\section*{Cell angular momentum in a model of plastic methane}

\textbf{Student:} I simulate a model of plastic methane at 50 K with Parrinello--Rahman dynamics. How does the rotation of the cell respond if I make the cell heavier, deuterate the molecules, enlarge the sample, warm it, or symmetrise the pressure tensor? I expect no response at all, because a hydrostatic pressure exerts no torque.

\textbf{Lecturer:} Start from the Lagrangian. The columns $\mathbf h_k$ of the matrix $h$ are the cell vectors, and $V=\det h>0$. The $N$ molecules are classical rigid spherical tops of mass $M$ and moment of inertia $I$, with centres $h\mathbf s_i$ and angular velocities $\boldsymbol\omega_i$. With cell mass $W$, external pressure $p$ and $\mathbf v_i=h\dot{\mathbf s}_i$,
\begin{equation}
\mathcal L=\sum_i\left(\frac M2 v_i^2+\frac I2\omega_i^2\right)+\frac W2\,\mathrm{Tr}\,(\dot h^T\dot h)-U-pV .
\end{equation}
The potential $U$ depends on $h$, the $\mathbf s_i$ and the molecular orientations in the laboratory frame. It is unchanged when cell and molecules rotate together. Since $\partial V/\partial h=Vh^{-T}$, the Euler--Lagrange equation for $h$, multiplied by $h^T$, is
\begin{equation}\label{eq:motion}
W\ddot h\,h^T=V(P-p\mathbf 1),\qquad VP=\sum_i M\mathbf v_i\mathbf v_i^T-\frac{\partial U}{\partial h}\,h^T .
\end{equation}
Here $P$ is the internal pressure tensor, with the derivative taken at fixed $\mathbf s_i$ and orientations. Subtract the transpose. The pressure $p$ drops out, and the left side becomes a time derivative because the terms $\dot h\dot h^T$ cancel:
\begin{equation}\label{eq:law}
\frac{dA}{dt}=V(P-P^T),\qquad A=W(\dot h h^T-h\dot h^T).
\end{equation}
The matrix $A$ holds the components of the cell angular momentum $\mathbf L=W\sum_k\mathbf h_k\times\dot{\mathbf h}_k$, with $L_z=A_{yx}$ and cyclic permutations.

\textbf{Student:} Then I am right. A rotation costs no energy, so $P$ is symmetric.

\textbf{Lecturer:} Its kinetic part is. But rotating $h$ alone carries the centres round and leaves the orientations behind. Rotate both through a small angle $\delta\theta$ about $z$. The cell changes $U$ by $-V(P_{yx}-P_{xy})\,\delta\theta$. The orientations change it by $-\tau_z\,\delta\theta$, where $\boldsymbol\tau$ is the sum of the torques on the molecules about their centres. The two changes add to zero, so
\begin{equation}\label{eq:torque}
\dot L_z=V(P_{yx}-P_{xy})=-\tau_z=-\dot S_z,\qquad \mathbf S=I\sum_i\boldsymbol\omega_i .
\end{equation}
The same holds for $x$ and $y$, so $\mathbf L+\mathbf S$ is conserved. We start the run with $\mathbf L+\mathbf S=0$.

\textbf{Student:} That gives no size unless I know the potential.

\textbf{Lecturer:} At a given configuration the potential drops out of averages over momenta. Assume that the momenta follow the Boltzmann weight at temperature $T$, restricted to $\mathbf L+\mathbf S=0$, and take every average at a cubic cell, $h=\ell\mathbf 1$. Write $\dot{\mathbf h}_k=D\mathbf h_k+\boldsymbol\Omega\times\mathbf h_k$, with a symmetric strain rate $D$ and an angular velocity $\boldsymbol\Omega$. The cell's angular momentum and kinetic energy are then
\begin{equation}\label{eq:cell}
\mathbf L=I_c\boldsymbol\Omega,\qquad K=\frac{W\ell^2}{2}\,\mathrm{Tr}\,D^2+\frac{L^2}{2I_c},\qquad I_c=2W\ell^2 .
\end{equation}
The molecules' rotational energy is $S^2/(2I_s)$, with $I_s=NI$, plus terms in the deviations of the $\boldsymbol\omega_i$ from their mean. We have two rotors with opposite angular momenta.

Model the molecule as a regular tetrahedron with hydrogen masses $m_{\mathrm H}$ of 1.008 amu at a distance $b$ from the central carbon, so that $I=\frac83m_{\mathrm H}b^2$. Assume $b=0.11$ nm, $N=256$, $\ell=2.4$ nm and $W=20$ amu; the numbers that follow belong to this model. They give $I_s=8.33$ amu\,nm$^2$, $I_c=230$ amu\,nm$^2$ and $\rho=I_s/I_c=0.0361$.

Now predict three quantities: $L_{\mathrm{rms}}=\langle L_z^2\rangle^{1/2}$, $\Omega_{\mathrm{rms}}=L_{\mathrm{rms}}/I_c$, and the mean rotational energy of the cell in units of $\frac32k_BT$, which is $x=L_{\mathrm{rms}}^2/(I_ck_BT)$.

\textbf{Student:} For a thermal rotor $L_{\mathrm{rms}}=\sqrt{I_ck_BT}$. Quadrupling $W$ doubles it, and $x$ stays at 1.

\textbf{Lecturer:} That rotor is unconstrained, whereas this one must hold $-\mathbf S$. A given $\mathbf L$ costs the cell $\rho$ times the energy it costs the molecules. For small $\rho$ the molecules therefore set the size:
\begin{equation}\label{eq:estimate}
L_{\mathrm{rms}}\approx\sqrt{I_sk_BT},\qquad \Omega_{\mathrm{rms}}\approx\frac{\sqrt{I_sk_BT}}{I_c},\qquad x\approx\rho .
\end{equation}
Make one change at a time, at fixed density and $b$.
\begin{itemize}
\item Quadrupling $W$ cuts $\Omega_{\mathrm{rms}}$ and $x$ to about a quarter. The cell's share of the cost falls, so $L_{\mathrm{rms}}$ rises slightly.
\item Deuteration, with a deuterium mass of 2.014 amu, about doubles $I_s$. Both $L_{\mathrm{rms}}$ and $\Omega_{\mathrm{rms}}$ rise by a factor near $\sqrt2$, and $x$ about doubles.
\item Taking $8N$ molecules doubles $\ell$, so $I_s$ grows eightfold and $I_c$ fourfold. Then $L_{\mathrm{rms}}$ rises by a factor near $\sqrt8$ and $x$ about doubles, yet $\Omega_{\mathrm{rms}}$ falls to about $1/\sqrt2$ of its value.
\item Warming to 60 K raises $L_{\mathrm{rms}}$ and $\Omega_{\mathrm{rms}}$ as $\sqrt T$ and leaves $x$ unchanged.
\end{itemize}

\textbf{Student:} I distrust that. Divide $W$ by 100 and your estimate gives $x=3.61$, more than equipartition allows.

\textbf{Lecturer:} There $\rho$ is no longer small, so keep both costs. With $S_z=-L_z$, the weight of $L_z$ is the Gaussian $\exp[-L_z^2(1/I_s+1/I_c)/(2k_BT)]$. Its variance gives
\begin{equation}\label{eq:variance}
L_{\mathrm{rms}}^2=\frac{I_sk_BT}{1+\rho},\qquad x=\frac{\rho}{1+\rho}.
\end{equation}
For the original model $L_{\mathrm{rms}}=1.83$ amu\,nm$^2$/ps, $\Omega_{\mathrm{rms}}=7.93$ rad/ns and $x=0.0349$. If a change multiplies $I_s$, $I_c$ and $T$ by $a$, $c$ and $q$, the new values, marked by primes, obey
\begin{equation}\label{eq:response}
\frac{L'_{\mathrm{rms}}}{L_{\mathrm{rms}}}=\sqrt{qag},\qquad
\frac{\Omega'_{\mathrm{rms}}}{\Omega_{\mathrm{rms}}}=\frac{\sqrt{qag}}{c},\qquad
\frac{x'}{x}=\frac{ag}{c},\qquad
g=\frac{1+\rho}{1+a\rho/c}.
\end{equation}
The estimates from Eq.~(\ref{eq:estimate}) amount to setting $g=1$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & \multicolumn{2}{c}{$L'_{\mathrm{rms}}/L_{\mathrm{rms}}$} & \multicolumn{2}{c}{$\Omega'_{\mathrm{rms}}/\Omega_{\mathrm{rms}}$} & \multicolumn{2}{c}{$x'/x$}\\
Change & estimate & calculated & estimate & calculated & estimate & calculated\\
\hline
$4W$ & 1 & 1.01 & 1/4 & 0.253 & 1/4 & 0.257\\
CD$_4$ & 1.41 & 1.39 & 1.41 & 1.39 & 2.00 & 1.93\\
$8N$ & 2.83 & 2.78 & 0.707 & 0.695 & 2 & 1.93\\
60 K & 1.10 & 1.10 & 1.10 & 1.10 & 1 & 1\\
$W/100$ & 1 & 0.474 & 100 & 47.4 & 100 & 22.5\\
\hline
\end{tabular}
\end{center}

In the first four rows the calculation lies within 4 percent of the estimate. Your light cell has become the rotor with the smaller inertia, so its $L_{\mathrm{rms}}$ falls, and $x=0.783$ stays below 1.

The plot below shows $x$ and its estimate $\rho$ against the cell mass, with $I_s=8.33$ amu\,nm$^2$ and $\ell=2.4$ nm held fixed. For a heavy cell the two curves merge and fall as $1/W$. Below $W=0.723$ amu, where $I_c=I_s$, the estimate exceeds 1, while the calculated $x$ levels off towards the equipartition value of your unconstrained rotor.

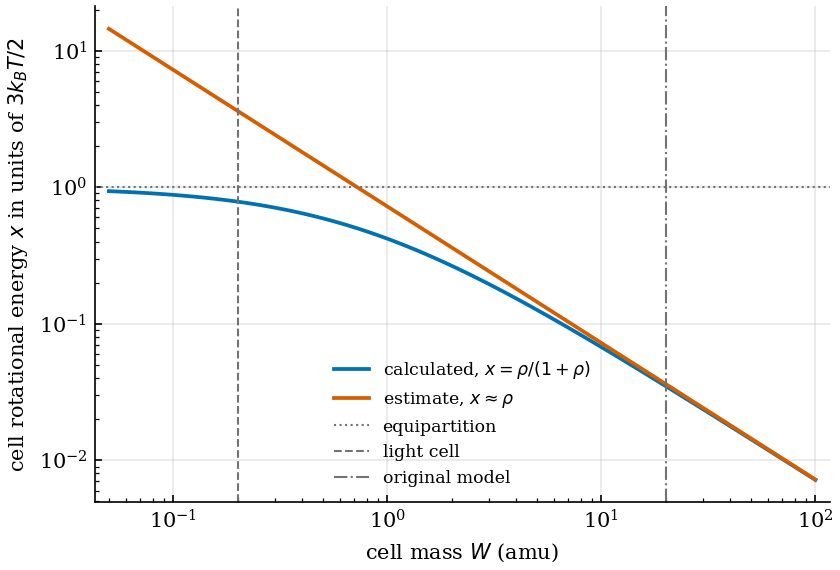

\textbf{Student:} And symmetrising $P$? Surely that damps the rotation.

\textbf{Lecturer:} Replace $P$ by $(P+P^T)/2$ in the equation of motion~(\ref{eq:motion}). The right side of Eq.~(\ref{eq:law}) vanishes, so $A$ is constant and nothing is damped. Switch in mid-run, and the cell keeps the angular momentum it had at that instant. Start with $A=0$, and $L_{\mathrm{rms}}$, $\Omega_{\mathrm{rms}}$ and $x$ are zero for any $W$, $N$ and $T$. Molecules that feel no torque give the same result without intervention, because Eq.~(\ref{eq:torque}) then makes $P$ symmetric.

The condition $A=0$ says that $\dot hh^T$ is a symmetric matrix $B$. In $d$ dimensions $\dot h=Bh^{-T}$ thus has $d(d+1)/2$ free components, here six of nine.

\textbf{Student:} So without symmetrisation I should count nine when I read off the cell's temperature.

\textbf{Lecturer:} No, the conservation of $\mathbf L+\mathbf S$ still restricts three of them. The six components of $D$ in Eq.~(\ref{eq:cell}) hold $k_BT/2$ each, so
\begin{equation}
\langle K\rangle=\tfrac12(6+3x)\,k_BT .
\end{equation}
Your reading $2\langle K\rangle/(9k_B)$ would be 33.9 K for the original model and 46.4 K for the light cell, both at a true temperature of 50 K. With symmetrisation, $A=0$ and equipartition assumed among the six active components, it would be $2T/3$, or 33.3 K. Counting six then returns $T$.

\textbf{Student:} At least $A=0$ fixes the orientation of the cell.

\textbf{Lecturer:} It constrains velocities, and the orientation can still change. Let $R_z(\theta)$ be the counterclockwise rotation about $z$, and prescribe a shear of fixed amplitude $0<\epsilon<1$ and varying phase $\varphi$:
\begin{equation}
h=\ell R_z(\theta)\begin{pmatrix}1+\epsilon\cos\varphi&\epsilon\sin\varphi&0\\ \epsilon\sin\varphi&1-\epsilon\cos\varphi&0\\0&0&1\end{pmatrix}.
\end{equation}
Inserting this into $A$ gives $L_x=L_y=0$ and
\begin{equation}
L_z=2W\ell^2\left[(1+\epsilon^2)\,\dot\theta+\epsilon^2\dot\varphi\right].
\end{equation}
At $L_z=0$, advancing $\varphi$ by $2\pi$ restores the shape and turns the cell through $\Delta\theta=-2\pi\epsilon^2/(1+\epsilon^2)$. For $\epsilon=0.02$ that is $-0.144$ degrees per cycle, with zero cell angular momentum throughout.